Terminal split of ballistic gate capacitance at the barrier top

At the top of the source-drain barrier in a ballistic transistor, electrons moving toward the drain are filled from the source, and electrons moving toward the source are filled from the drain. This tutorial finds how the gate capacitance there divides between the two terminals. It starts with a wrong attempt and then repairs it.

Model and conventions

The channel is a model InGaAs nanosheet with one parabolic, isotropic two-dimensional subband. The barrier top couples electrostatically to the gate alone, and the channel holds no charge other than the subband electrons. All charges and capacitances are per unit sheet area at the barrier top.

- q > 0 is the elementary charge, k the Boltzmann constant and T the temperature.
- D = m*/(πħ²) is the density of states per area and energy, both spins included. Each direction of motion owns D/2.
- ψ is the potential at the barrier top, and the subband edge lies at E = −qψ.
- The contact Fermi levels are μS = −qVS and μD = −qVD, with VDS = VD − VS.
- fS and fD are the source and drain Fermi functions evaluated at the subband edge E.
- C is the insulator capacitance of both gated faces together. VG is the gate voltage after subtraction of a constant offset, so the gate charge is QG = C(VG − ψ).
- Cgg = ∂QG/∂VG, Cgs = −∂QG/∂VS and Cgd = −∂QG/∂VD. Each derivative holds the other two terminal voltages fixed.

The operating point has T = 300 K and VDS = 0.5 V. The assumed model parameters are m* = 0.05 electron masses, C = 5 µF/cm² and μS − E = 100 meV. The numbers below belong to this model.

Wrong attempt (the result of this section is false)

Step 1. At the operating point fD = 1.91 × 10⁻⁷. The drain stream is taken as empty, so Cgd = 0 and the whole gate capacitance belongs to the source: Cgs = Cgg.

Step 2. The subband has the quantum capacitance

Cq = q²D fS = 3.28 µF/cm².

Step 3. The insulator and the subband are in series, so

Cgs = C Cq/(C + Cq) = 1.98 µF/cm². (WRONG)

The symptom

Gauss's law requires the gate charge and the channel charge to stay equal in magnitude. Test this by raising VG by 1 mV with source and drain held fixed.

According to the attempt, the gate charge rises by 1.98 nC/cm². The same series circuit moves ψ by the fraction C/(C + Cq) of the gate step, which is 0.604 mV.

The channel charge at the new ψ can be counted directly. Integrating the Fermi function over the states of each stream gives

qN = q(D/2)kT { ln[1 + exp((μS − E)/kT)] + ln[1 + exp((μD − E)/kT)] }.

With E = −qψ, this charge rises by 0.990 nC/cm². The gate has gained 2.00 times the charge that the channel has gained. The attempt therefore violates charge balance.

The faulty line

The fault is in Step 2: Cq = q²D fS. This is the equilibrium quantum capacitance. It assigns the source occupation to all D states, including the D/2 states that the drain fills. At VDS = 0 that is correct, because fD = fS. At 0.5 V it contradicts Step 1, which declared the drain stream empty: the attempt removes the drain's electrons from the terminal split but keeps their response in the quantum capacitance.

The mended derivation

Step 1. Give each stream its own capacitance. Differentiating the source term of qN with respect to ψ gives q²(D/2)fS, and the drain term gives q²(D/2)fD. Define

Cs = q²D fS/2,
Cd = q²D fD/2.

Step 2. Find how the channel charge responds. The source term depends on ψ − VS, and the drain term on ψ − VD. Hence

d(qN) = Cs(dψ − dVS) + Cd(dψ − dVD).

Step 3. Balance the charges. Since QG = qN,

C(dVG − dψ) = Cs(dψ − dVS) + Cd(dψ − dVD).

Solving for the barrier-top potential gives

dψ = (C dVG + Cs dVS + Cd dVD)/(C + Cs + Cd).

The barrier top is a node joined to the gate through C, to the source through Cs and to the drain through Cd.

Step 4. Read off the terminal capacitances. Insert dψ into dQG = C(dVG − dψ):

Cgs = C Cs/(C + Cs + Cd),
Cgd = C Cd/(C + Cs + Cd),
Cgg = C(Cs + Cd)/(C + Cs + Cd).

The first two add up to the third. This agrees with the fact that an equal shift of all three terminal voltages leaves QG unchanged. Dividing the second by the first gives the split:

Cgd/Cgs = Cd/Cs = fD/fS.

The insulator capacitance and the density of states cancel from this ratio at a given position of the subband edge. They remain in the size of each capacitance.

Step 4 of the mended derivation is plotted here as Cgs, Cgd and Cgg against VDS, together with the Cgs of the wrong attempt, for fixed μS − E = 100 meV, T = 300 K, m* = 0.05 electron masses and C = 5 µF/cm². Source and drain share Cgg equally at VDS = 0; as VDS grows, Cgd falls toward zero, while Cgs rises and merges with the falling Cgg. The wrong attempt keeps the value that Cgg has at VDS = 0, and so it stays too high once the drain stream has emptied.

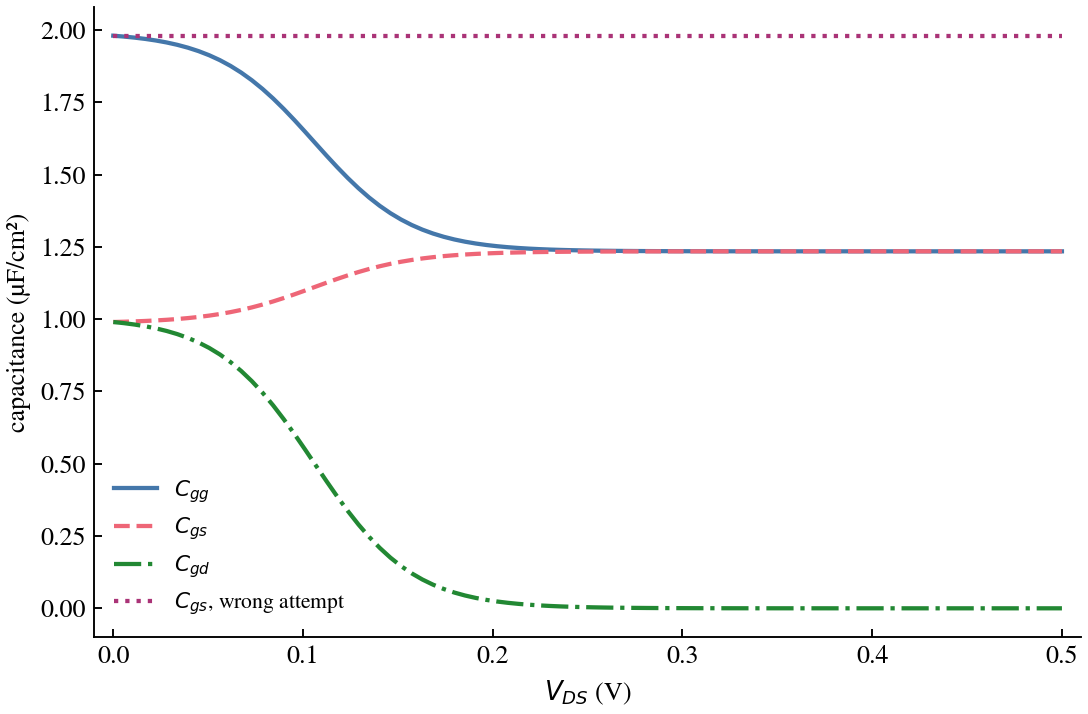

Numbers for the nanosheet

Quantity | Value
fS | 0.980
fD | 1.91 × 10⁻⁷
Cs | 1.64 µF/cm²
Cd | 3.19 × 10⁻⁷ µF/cm²
Cgs | 1.23 µF/cm²
Cgd | 2.40 × 10⁻⁷ µF/cm²
Cgd/Cgs | 1.95 × 10⁻⁷

Repeat the charge test with the mended result. For the same gate step of 1 mV, the gate charge rises by 1.2 nC/cm². The barrier top moves by 0.753 mV, and the stream formula then gives a channel charge rise of 1.2 nC/cm². The balance is restored.

The size of the error

The attempt used Cq = 2Cs. Its ratio to the mended source capacitance is

Cgs(wrong)/Cgs = 2(C + Cs + Cd)/(C + 2Cs).

Subtracting 1 gives the relative error:

error = (C + 2Cd)/(C + 2Cs).

In the nanosheet model at 0.5 V, the attempt gives 1.98 µF/cm² in place of 1.23 µF/cm². It overstates Cgs by 60.4 percent.

For an empty drain stream, Cd → 0 and the error becomes C/(C + 2Cs). Two limits follow:

- If C is much smaller than Cs, the error tends to zero, because the insulator sets the series capacitance.
- If C is much larger than Cs, the error tends to a factor of two in Cgs, because the stream capacitance sets the result and the attempt has doubled it.

Thinning the gate insulator at a fixed subband-edge position raises C and so increases the relative error.

The repair in one rule: when the drain stream empties, set fD to its actual value in both places where it enters, the terminal split and the total quantum capacitance Cs + Cd.